\section{Minimum once-through water flow for HCl after the quench}

\subsection{The question and the result}

Exhaust from a thermal oxidiser carries HCl. A quench has cooled it to 60~$^{\circ}$C and saturated it with water vapour. The gas then enters the bottom of a countercurrent absorber and leaves at the top. Pure water enters at the top, passes the absorber once and leaves at the bottom. We ask how little water can lower the HCl partial pressure from $p_{\mathrm{in}}$ to a required value $p_{\mathrm{out}}$, where $0<p_{\mathrm{out}}<p_{\mathrm{in}}$.

The symbols have these meanings on the whole page:
\begin{itemize}
\item $Q$ is the gas volume flow at the absorber's temperature $T$ and pressure. The acid is treated as dilute in the gas, so $Q$ is the same at every level.
\item $L$ is the volume flow of water, also the same at every level.
\item $p$ is the partial pressure of HCl. The inlet value $p_{\mathrm{in}}$ is taken after the quench.
\item $C$ is the amount of dissolved acid per volume of liquid.
\item $R$ is the gas constant, so the gas carries the molar acid flow $Qp/(RT)$.
\end{itemize}

In water the acid is fully dissociated, HCl(g) $\rightleftharpoons$ H$^+$ + Cl$^-$. For ideal ions, equilibrium fixes the product of the two ion concentrations divided by $p$. We call this constant $K$; its unit is mol$^2$\,m$^{-6}$\,Pa$^{-1}$. The ions of the water itself are left out and no other electrolyte is present, so charge neutrality makes both concentrations equal to $C$. Hence
\begin{equation}
p_{\mathrm{eq}}(C)=\frac{C^2}{K},\qquad C_{\mathrm{eq}}(p)=\sqrt{Kp}.
\label{eq:equilibrium}
\end{equation}

The minimum flow $L_{\min}$ is defined as the greatest lower bound of all flows with which an absorber of finite size meets the requirement. The result is
\begin{equation}
\frac{L_{\min}}{Q}=\frac{p_{\mathrm{in}}-p_{\mathrm{out}}}{RT\sqrt{K\,p_{\mathrm{in}}}} .
\label{eq:result}
\end{equation}

\paragraph{How it scales.} Let $\eta=1-p_{\mathrm{out}}/p_{\mathrm{in}}$ be the removed fraction. Then (\ref{eq:result}) reads
\begin{equation}
L_{\min}=\frac{Q\,\eta}{RT}\sqrt{\frac{p_{\mathrm{in}}}{K}} .
\label{eq:scaling}
\end{equation}
At fixed $\eta$, four times the inlet pressure needs twice the water. The acid to be removed grows as $p_{\mathrm{in}}$, while the concentration that the leaving water can approach grows as $\sqrt{p_{\mathrm{in}}}$; their ratio gives the square root.

If $p_{\mathrm{out}}$ is held fixed instead, the local exponent is
\begin{equation}
\frac{\mathrm{d}\ln L_{\min}}{\mathrm{d}\ln p_{\mathrm{in}}}
=\frac12+\frac{p_{\mathrm{out}}}{p_{\mathrm{in}}-p_{\mathrm{out}}} .
\label{eq:exponent}
\end{equation}
It tends to $1/2$ as $p_{\mathrm{out}}/p_{\mathrm{in}}$ tends to zero, which is the limit of high removal.

\paragraph{A model case.} Take $Q=$ 0.5~m$^3$/s, $p_{\mathrm{in}}=$ 10~Pa and $p_{\mathrm{out}}=$ 0.1~Pa, with an assumed equilibrium constant $K=$ 10⁶~mol$^2$\,m$^{-6}$\,Pa$^{-1}$. The water in equilibrium with the inlet gas then holds 3160~mol/m$^3$, and the minimum flow is 0.565~cm$^3$/s. The exponent (\ref{eq:exponent}) is 0.510. These values belong to the model with the assumed $K$.

\subsection{Route 1: the height of a packed column}

This route follows the gas continuously through a packed column and asks for which water flows the necessary height is finite.

\paragraph{Balance and rate.} Let $z$ be the height above the gas inlet and $A$ the cross-section of the column. Draw a balance around the part above level $z$. Gas enters this part with pressure $p$ and leaves it with $p_{\mathrm{out}}$; water enters free of acid and leaves with concentration $C$. In the steady state
\begin{equation}
\frac{Q}{RT}\,(p-p_{\mathrm{out}})=L\,C .
\label{eq:line}
\end{equation}
Per packing volume, acid passes into the water at the rate $k\,(p-C^2/K)$ with a constant $k>0$. The gas in a slice of height $\mathrm{d}z$ therefore obeys
\begin{equation}
\frac{Q}{RT}\,\frac{\mathrm{d}p}{\mathrm{d}z}=-kA\left(p-\frac{C^2}{K}\right).
\label{eq:rate}
\end{equation}

\paragraph{The condition at the gas inlet.} For the pressure to fall from the inlet upwards, the bracket in (\ref{eq:rate}) has to be positive at $p=p_{\mathrm{in}}$. With $C$ from (\ref{eq:line}) this means
\begin{equation}
p_{\mathrm{in}}>\frac1K\left[\frac{Q(p_{\mathrm{in}}-p_{\mathrm{out}})}{LRT}\right]^2
\quad\Longleftrightarrow\quad
L>L_*=\frac{Q(p_{\mathrm{in}}-p_{\mathrm{out}})}{RT\sqrt{Kp_{\mathrm{in}}}} .
\label{eq:lstar}
\end{equation}
It remains to show that no other level sets a stricter condition, and that the limit itself cannot be reached.

\paragraph{Scaled driving force.} Define
\begin{equation}
r=\frac{p_{\mathrm{out}}}{p_{\mathrm{in}}},\qquad
u=\frac{p-p_{\mathrm{out}}}{p_{\mathrm{in}}-p_{\mathrm{out}}},\qquad
m=\frac{L}{L_*}.
\end{equation}
The gas enters at $u=1$ and has to leave at $u=0$. The balance (\ref{eq:line}) becomes $C=\sqrt{Kp_{\mathrm{in}}}\,u/m$, and the driving force becomes
\begin{equation}
p-\frac{C^2}{K}=p_{\mathrm{in}}F(u),\qquad
F(u)=r+(1-r)u-\frac{u^2}{m^2} .
\end{equation}
Adding and subtracting $u^2$ gives a form whose signs can be read off:
\begin{equation}
F(u)=(1-u)(r+u)+\left(1-\frac1{m^2}\right)u^2 .
\label{eq:split}
\end{equation}
In the same variables the rate equation (\ref{eq:rate}) is
\begin{equation}
\frac{\mathrm{d}u}{\mathrm{d}z}=-\frac{kART}{Q}\,\frac{F(u)}{1-r} .
\label{eq:flowu}
\end{equation}

\paragraph{More water than $L_*$.} For $m>1$ the first term of (\ref{eq:split}) is positive for $0\le u<1$, and the second is positive at $u=1$. Neither is negative on the interval. So $F$ is positive on the whole closed interval, and the height
\begin{equation}
H=\frac{Q}{kART}\,N_{\mathrm t},\qquad
N_{\mathrm t}=\int_0^1\frac{(1-r)\,\mathrm{d}u}{F(u)}
\label{eq:height}
\end{equation}
is finite. The number $N_{\mathrm t}$ counts transfer units. To evaluate it, set
\begin{equation}
S=\sqrt{(1-r)^2+\frac{4r}{m^2}},\qquad w=\frac{2u}{m^2}-(1-r).
\end{equation}
Then $F=m^2(S^2-w^2)/4$ and $\mathrm{d}u=m^2\,\mathrm{d}w/2$, so
\begin{equation}
N_{\mathrm t}=(1-r)\int\frac{2\,\mathrm{d}w}{S^2-w^2}
=\frac{1-r}{S}\left[\ln\frac{S+w}{S-w}\right]_{w=-(1-r)}^{w=2/m^2-(1-r)} .
\end{equation}
Inserting the limits and using $S^2-(1-r)^2=4r/m^2$ yields
\begin{equation}
N_{\mathrm t}=\frac{1-r}{S}\,\ln\frac{1+r+S}{1+r-S} .
\label{eq:ntu}
\end{equation}
The denominator inside the logarithm is positive for $m>1$ and vanishes at $m=1$. For the pressures of the model case, (\ref{eq:ntu}) gives:

\begin{center}
\begin{tabular}{cc}
\hline
$L/L_*$ & $N_{\mathrm t}$\\
\hline
1.05 & 6.87\\
1.2 & 5.72\\
1.5 & 5.16\\
\hline
\end{tabular}
\end{center}

\paragraph{Water flow equal to $L_*$.} For $m=1$ we have $F=(1-u)(r+u)$. If the integral is started at $u=1-\delta$ instead of $u=1$, partial fractions give
\begin{equation}
\int_0^{1-\delta}\frac{(1-r)\,\mathrm{d}u}{(1-u)(r+u)}
=\frac{1-r}{1+r}\,\ln\frac{1+r-\delta}{r\,\delta} .
\end{equation}
This grows without bound as $\delta\to0$. The driving force vanishes at the gas inlet and nowhere else in $0\le u\le1$. That point is the pinch.

\paragraph{Less water than $L_*$.} For $m<1$, $F(1)=1-1/m^2$ is negative, so $u$ starts to rise at the gas inlet. Equation (\ref{eq:flowu}) is autonomous, and the solutions of a scalar autonomous equation with smooth right-hand side are monotone. Hence $u$ cannot turn round and reach zero at any height.

The gas pressure $p$ is compared with the equilibrium pressure $C^2/K$ of the water at the same level, both divided by $p_{\mathrm{in}}$ and plotted against $u$ for three water flows at $r=$ 0.0100. With $L=$ 1.2 $L_*$ the gas line lies above the equilibrium curve at every level, and with $L=L_*$ the two meet only at the gas inlet, $u=1$. With $L=\frac34L_*$ they cross at a smaller $u$, and at the inlet the equilibrium pressure exceeds that of the gas.

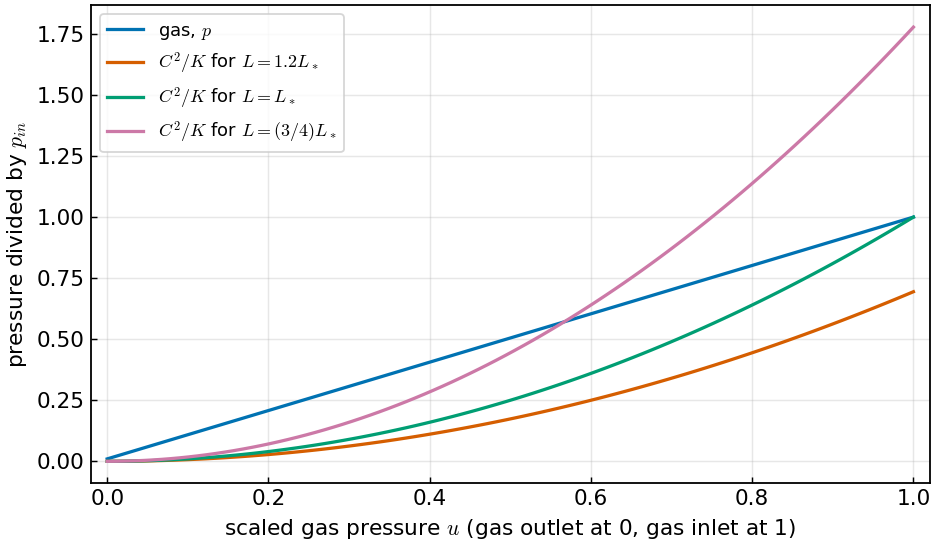

Every flow above $L_*$ works at a finite height, and no other flow does. Therefore $L_{\min}=L_*$, which is (\ref{eq:result}).

\subsection{Route 2: a cascade of equilibrium stages}

This route contains no rate and no height. It replaces the column by $N$ mixing stages and turns the question into one about an iterated map.

\paragraph{The map.} Number the stages from the top. Gas leaves stage $n$ with pressure $p_n$ and water leaves it with concentration $C_n$. In an ideal stage the two leaving streams are in equilibrium, so $C_n=\sqrt{Kp_n}$. The gas entering the lowest stage has pressure $p_{N+1}$, and the cleaned gas has pressure $p_1$.

Stages $1$ to $n$ together receive gas at $p_{n+1}$ and pure water; they release gas at $p_1$ and water at $C_n$. Their acid balance is
\begin{equation}
\frac{Q}{RT}(p_{n+1}-p_1)=L\sqrt{Kp_n} .
\end{equation}
Put $p_1=p_{\mathrm{out}}$ and abbreviate $\beta=LRT\sqrt K/Q$. The pressures then follow from one another, from the top down:
\begin{equation}
p_{n+1}=g(p_n),\qquad g(p)=p_{\mathrm{out}}+\beta\sqrt p .
\label{eq:map}
\end{equation}
The value $p_{N+1}$ is the inlet pressure that $N$ stages can bring down to $p_{\mathrm{out}}$.

\paragraph{The limit of many stages.} A fixed point $p_\infty=g(p_\infty)$ satisfies, with $s=\sqrt{p_\infty}$,
\begin{equation}
s^2-\beta s-p_{\mathrm{out}}=0 .
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-p_{\mathrm{out}}<0$, so there is one positive root:
\begin{equation}
\sqrt{p_\infty}=\frac{\beta+\sqrt{\beta^2+4p_{\mathrm{out}}}}{2} .
\label{eq:fixed}
\end{equation}
The sequence starts at $p_1=p_{\mathrm{out}}<p_\infty$, and its first step goes upwards because $\beta\sqrt{p_{\mathrm{out}}}>0$. Since $g$ is strictly increasing, induction shows that $p_n<p_{n+1}<p_\infty$ for every $n$. An increasing bounded sequence converges, and by continuity its limit is a positive fixed point of $g$. So the sequence approaches $p_\infty$ from below and does not reach it in a finite number of stages.

\paragraph{The condition on the water flow.} A finite cascade can handle the inlet pressure $p_{\mathrm{in}}$ if and only if $p_\infty>p_{\mathrm{in}}$. To see this, note that $p_{N+1}$ rises strictly and continuously with the outlet pressure $p_1$, and is zero for $p_1=0$.
\begin{itemize}
\item If $p_\infty>p_{\mathrm{in}}$, some $N$ gives $p_{N+1}\ge p_{\mathrm{in}}$ for $p_1=p_{\mathrm{out}}$. Fed with gas at $p_{\mathrm{in}}$, this cascade releases gas at $p_{\mathrm{out}}$ or below.
\item If $p_\infty\le p_{\mathrm{in}}$, every outlet pressure up to $p_{\mathrm{out}}$ belongs to an inlet pressure below $p_{\mathrm{in}}$. The requirement is then missed for every $N$.
\end{itemize}
The left side of (\ref{eq:quadratic}) is negative for positive $s$ below the positive root and positive above it. Hence $p_\infty>p_{\mathrm{in}}$ is equivalent to
\begin{equation}
p_{\mathrm{in}}-\beta\sqrt{p_{\mathrm{in}}}-p_{\mathrm{out}}<0
\quad\Longleftrightarrow\quad
\beta>\frac{p_{\mathrm{in}}-p_{\mathrm{out}}}{\sqrt{p_{\mathrm{in}}}} .
\end{equation}
Inserting $\beta=LRT\sqrt K/Q$ gives
\begin{equation}
\frac LQ>\frac{p_{\mathrm{in}}-p_{\mathrm{out}}}{RT\sqrt{Kp_{\mathrm{in}}}} ,
\end{equation}
whose right side is the greatest lower bound (\ref{eq:result}).

\paragraph{The map at work.} For the pressures of the model case, (\ref{eq:map}) gives these values of $p_n/p_{\mathrm{in}}$:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $L=L_{\min}$ & $L=$ 1.2 $L_{\min}$\\
\hline
1 & 0.0100 & 0.0100\\
2 & 0.109 & 0.129\\
3 & 0.337 & 0.436\\
4 & 0.585 & 0.795\\
5 & 0.767 & 1.07\\
\hline
\end{tabular}
\end{center}

In the right column $p_4$ is below $p_{\mathrm{in}}$ and $p_5$ is above it. Three stages are too few at this flow, and four are enough. In the middle column the fixed point is $p_{\mathrm{in}}$ itself, so the entries stay below 1 however far the table is continued.

\subsection{What each route assumes}

\paragraph{Both routes.} The absorber runs in a steady state at one temperature. The gas is ideal and dilute in HCl, and $Q$ and $L$ do not change along the absorber. No water evaporates or condenses. The water enters without acid, and the dissolved acid follows (\ref{eq:equilibrium}).

\paragraph{Route 1 alone.} Gas and water move in plug flow, without mixing along the column. The local rate is $k(p-C^2/K)$. The value of $k$ sets the height (\ref{eq:height}) but cancels from $L_{\min}$. It may even vary with height between two positive bounds: with $\zeta=\int_0^z k\,\mathrm{d}z'$ as the new coordinate, (\ref{eq:flowu}) keeps its form, and a finite $\zeta$ still means a finite height.

\paragraph{Route 2 alone.} Each stage is well mixed, and its leaving gas and water are in equilibrium. The number of stages may be as large as needed, but is finite. No rate law enters.

\paragraph{Where the square law enters.} Replace $C^2/K$ by another smooth equilibrium curve $f(C)$ that is strictly increasing and convex, with $f(0)=0$ and $f(C_{\mathrm e})=p_{\mathrm{in}}$. The inlet condition then gives $L_*=Q(p_{\mathrm{in}}-p_{\mathrm{out}})/(RTC_{\mathrm e})$. For $L>L_*$ the balance gives $C=uC_{\mathrm e}L_*/L\le uC_{\mathrm e}$, and convexity gives
\begin{equation}
f(C)\le f(uC_{\mathrm e})\le u\,p_{\mathrm{in}}
<u\,p_{\mathrm{in}}+(1-u)\,p_{\mathrm{out}}=p
\qquad(0\le u<1).
\end{equation}
At $u=1$, $C<C_{\mathrm e}$ gives $f(C)<p_{\mathrm{in}}$ directly. In Route 1 this keeps the driving force positive at every level; in Route 2 it excludes a fixed point between $p_{\mathrm{out}}$ and $p_{\mathrm{in}}$. Convexity thus places the pinch at the gas inlet, and the square law supplies $C_{\mathrm e}=\sqrt{Kp_{\mathrm{in}}}$ and with it the square root in (\ref{eq:scaling}).